# A wrong resistance for a pad-bonded via, and its repair

**The first attempt below is wrong.** It takes the finite-length penalty of a via that receives its heat through the liner and applies it to a via whose ends are bonded to metal pads that feed heat directly.

## The cell and its equations

I model a sensor die of thickness $L$ = 300 µm, crossed by a square array of copper vias of pitch $p$ = 40 µm. Each via has radius $a$ = 10 µm and a polymer liner of thickness $t$ = 2 µm. On each face a metal pad covers the cell and touches both copper and silicon. A heat current $Q$ = 1 mW per cell enters at $x=0$ and leaves at $x=L$. The resistance $R$ is the temperature difference between the pads divided by $Q$.

My premises are these:

- The state is steady, the conductivities are constant, and no heat is generated inside the die or crosses the side walls of the cell.
- Via and silicon each have one temperature per cross-section, $T_1(x)$ and $T_2(x)$.
- The liner conducts radially and carries no axial heat.
- The pads are isothermal, and no interface has a contact resistance.

I assume round conductivities: $k_1$ = 400 W/(m K) for the via, $k_2$ = 150 W/(m K) for the silicon and $k_\ell$ = 0.2 W/(m K) for the liner. All numerical results therefore belong to this model. Conductivity times area, and the liner conductance per length, are

$$K_1=k_1\pi a^2,\qquad K_2=k_2\left[p^2-\pi(a+t)^2\right],\qquad G=\frac{2\pi k_\ell}{\ln(1+t/a)}.$$

This gives $K_1$ = 1.26 × 10⁻⁷ W m/K, $K_2$ = 1.72 × 10⁻⁷ W m/K and $G$ = 6.89 W/(m K). I abbreviate $K=K_1+K_2$ and $f_0=K_1/K$.

With a prime for $d/dx$, the axial heat currents are $q_i=-K_iT_i'$. With $\theta=T_2-T_1$, the heat balance of a slice reads

$$q_1'=G\theta,\qquad q_2'=-G\theta,$$

so $q_1+q_2=Q$ at every $x$. The weighted mean $\bar T=(K_1T_1+K_2T_2)/K$ and the difference $\theta$ then decouple:

$$\bar T'=-\frac{Q}{K},\qquad \theta'=\frac{q_1}{K_1}-\frac{q_2}{K_2},\qquad \theta''=\frac{\theta}{s^2},\qquad \frac1{s^2}=G\left(\frac1{K_1}+\frac1{K_2}\right). \tag{1}$$

I recover the two temperatures from

$$T_1=\bar T-(1-f_0)\,\theta,\qquad T_2=\bar T+f_0\,\theta. \tag{2}$$

The exchange length is $s$ = 103 µm, and $u=L/2s$ = 1.46.

## The attempt (wrong)

I argue that the via is wrapped in polymer, so heat has to enter the silicon first and cross the liner to reach the copper. I write

$$q_1(0)=q_1(L)=0,\qquad q_2(0)=q_2(L)=Q. \tag{3}$$

By (1), $\theta'=-Q/K_2$ at both ends, and the solution is

$$\theta(x)=-\frac{Qs}{K_2}\,\frac{\sinh[(x-L/2)/s]}{\cosh u}. \tag{4}$$

I take the pad temperatures to be $T_2(0)$ and $T_2(L)$. In (2) the mean drops by $QL/K$ across the die, and $\theta$ drops by $2Qs\tanh u/K_2$. Hence

$$R_{\rm w}=\frac{L}{K_1+K_2}+\frac{2sK_1\tanh(L/2s)}{K_2(K_1+K_2)}. \tag{5}$$

The first term is 1007 K/W and the second, the finite-length penalty, is 452 K/W. My **wrong answer** is $R_{\rm w}$ = 1459 K/W.

## The symptom

The solution conserves heat, and for $G\to\infty$ it tends to the parallel value $L/K$. Neither check exposes it.

The opposite limit does. For $G\to0$ the length $s$ diverges, $2s\tanh(L/2s)\to L$, and

$$R_{\rm w}\to\frac{L}{K}\left(1+\frac{K_1}{K_2}\right)=\frac{L}{K_2}.$$

The copper has dropped out. Yet with an insulating liner my cell consists of two separate bars joining the same two pads, and their conductances add to $K/L$. Formula (5) lets an insulator beside the via switch off conduction along it, although both its ends are bonded.

The same fault shows at the actual value of $G$. Equation (4) gives

$$\theta(0)=\frac{Qs}{K_2}\tanh u,$$

which is 0.535 K. The end of the via is that much colder than the pad bonded to it, while no heat crosses the joint. A joint without contact resistance cannot hold a temperature jump. The penalty in (5) equals $2f_0\,\theta(0)/Q$, so all of it is proportional to this forbidden jump.

## The faulty line

The error is line (3). The condition $q_1=0$ describes a via with insulated ends, and for that cell (5) is correct. My argument for it overlooked that the liner covers the side wall and leaves the end faces to the pads. A bond fixes the temperature of the via's end and leaves the current through it to be found.

## The mended derivation

Equations (1) and (2) contain no end conditions, so I keep them. Each pad holds copper and silicon at one temperature, and (3) is replaced by

$$\theta(0)=\theta(L)=0. \tag{6}$$

The general solution for the difference is

$$\theta=A\sinh\frac{x-L/2}{s}+B\cosh\frac{x-L/2}{s}.$$

Condition (6) requires $B\cosh u\mp A\sinh u=0$. Since $u>0$, both $A$ and $B$ vanish. Then $T_1=T_2=\bar T$ along the whole via, no heat crosses the liner, and

$$\boxed{R=\frac{L}{K_1+K_2}} \tag{7}$$

The **correct answer** is $R$ = 1007 K/W. The via carries the fraction $f_0$ = 0.422 of the heat at every depth. The result is independent of $G$, so it passes the insulating-liner test, and it has no jump at the joints.

To see what produces a penalty, I let a prescribed fraction $f$ of the heat enter and leave through the via's ends. By (1), the end slopes become $\theta'=Q(f-f_0)K/(K_1K_2)$, so

$$\theta(x)=\frac{QsK\,(f-f_0)}{K_1K_2}\,\frac{\sinh[(x-L/2)/s]}{\cosh u}.$$

I define $R(f)$ as the end-to-end drop of $fT_1+(1-f)T_2$ divided by $Q$. By (2) this weighted temperature equals $\bar T-(f-f_0)\theta$, which gives

$$R(f)=\frac{L}{K}+\frac{2sK\tanh u}{K_1K_2}\,(f-f_0)^2. \tag{8}$$

The penalty is quadratic in the mismatch between the imposed split and the split $f_0$ of two parallel bars. Feeding through the silicon, $f=0$, returns (5). Pads touching both conductors give $f=f_0$ and return (7). Pads bonded to the via but insulated from the silicon give $f=1$, where the weighted temperature is $T_1$ and

$$R(1)=\frac{L}{K}+\frac{2sK_2\tanh u}{K_1K}. \tag{9}$$

Equation (8) puts the three ways of feeding the cell on one parabola, which I plot for $L$ = 300 µm with the assumed $k_\ell$ = 0.2 W/(m K) and with liners that conduct ten times worse and ten times better. For the assumed liner the attempt sits at $f=0$, with 1459 K/W, while pads touching both conductors select the minimum, 1007 K/W at $f_0$ = 0.422. A poorer liner steepens the parabola but leaves this minimum where it is.

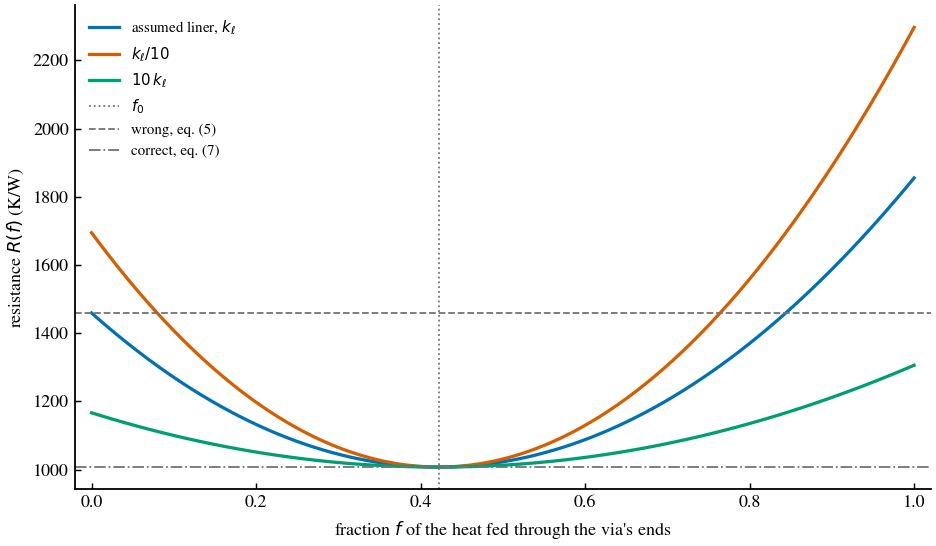

## The size of the error

Dividing the penalty in (5) by (7), I find

$$\frac{R_{\rm w}-R}{R}=\frac{K_1}{K_2}\,\frac{\tanh u}{u}.$$

For my die the attempt is too high by 44.9 %. It predicts a drop of 1.46 K between the pads, where the correct drop is 1.01 K. With the same cross-section and other die thicknesses:

| $L$ (µm) | wrong, eq. (5) (K/W) | correct, eq. (7) (K/W) | overestimate (%) |
|---|---|---|---|
| 100 | 563 | 336 | 67.7 |
| 300 | 1459 | 1007 | 44.9 |
| 700 | 2853 | 2351 | 21.4 |

For $L\ll s$ the relative error tends to $K_1/K_2$ = 0.730. For $L\gg s$ it falls as $1/L$, while the absolute error tends to $2sK_1/(K_2K)$ = 503 K/W.

If the pads are instead insulated from the silicon, (9) applies, and its penalty is $(K_2/K_1)^2$ times the one in (5). In my cell $K_2>K_1$, so the error changes sign: the resistance is then 1855 K/W, and the attempt is too low by 21.3 %.